# Why the two lowest bands stay apart

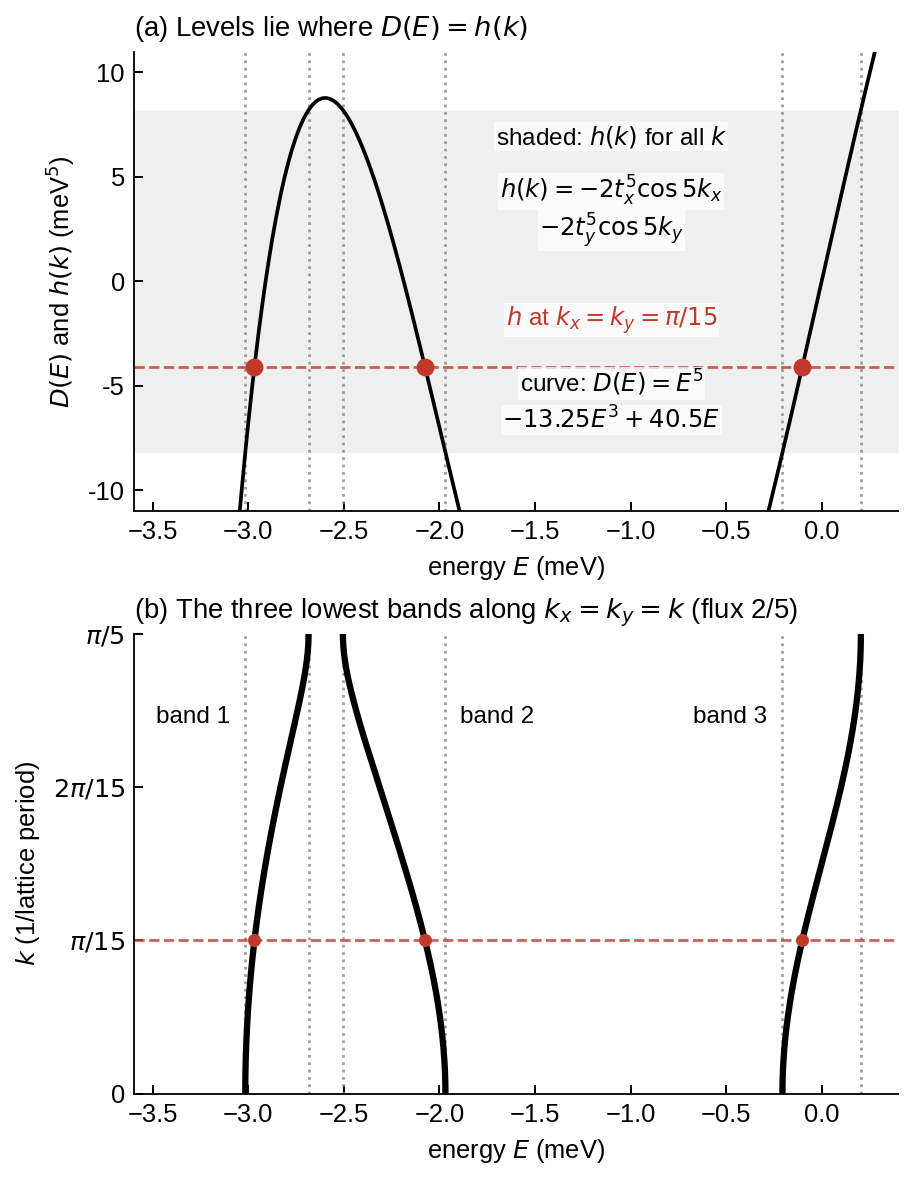

Start with the hump on the left of the upper panel. Its summit sticks out of the grey region, and that small excess is the reason there is a gap between bands 1 and 2.

The model is one electron hopping between neighbouring sites of a square lattice, with amplitudes $t_x = 1.1$ and $t_y = 1.2$ meV. A magnetic field puts two fifths of a flux quantum $h/e$ through each cell. This splits the single band into five; the two not drawn mirror bands 1 and 2 about zero energy.

Each wavevector $k$ gives a five-by-five matrix, whose levels solve $D(E) = h(k)$. The useful feature is that $k$ appears only on the right. The black curve therefore never moves. Changing $k$ just slides the red dashed line up and down within the grey, and the levels are wherever it cuts the curve.

Now slide that line upwards in your mind. On the hump, the left dot moves right and the right dot moves left. Follow the same two levels in the lower panel: they approach each other as $k$ grows. But the line has to stop at the top of the grey, before the dots can meet. The energies under the summit are never reached.

How wide is the gap? Near its summit the hump is a parabola. I read the excess height as about $0.6\ \mathrm{meV}^5$. The printed formula gives the curvature at $E = -2.6$ meV:

$$D'' = 20E^3 - 79.5E \approx -145\ \mathrm{meV}^3.$$

So the width is

$$2\sqrt{\frac{2 \times 0.6}{145}} \approx 0.18\ \mathrm{meV}.$$

Check it against the two dotted lines that flank the summit: they should stand a little over a third of a tick interval apart.

Notice the square root. With the same curvature, a hundredfold smaller excess would still leave a tenth of the gap.

Could other hopping amplitudes push the summit down into the grey, so that the bands overlap? No. Suppose the summit lay inside. A red line just above it would have lost two crossings, and two of the five levels would be complex. The matrix is Hermitian, so all five must be real for every $k$. The summit can at most come down to the edge of the grey and touch it. Then the gap would close at a point, at the very top of the lower panel, but the two bands still could not overlap in energy.

The same rule governs the valley between bands 2 and 3. There the curve plunges out through the bottom of the grey, and right out of the frame. Look below to see what that depth buys: a far wider gap.

Run time: a run of the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
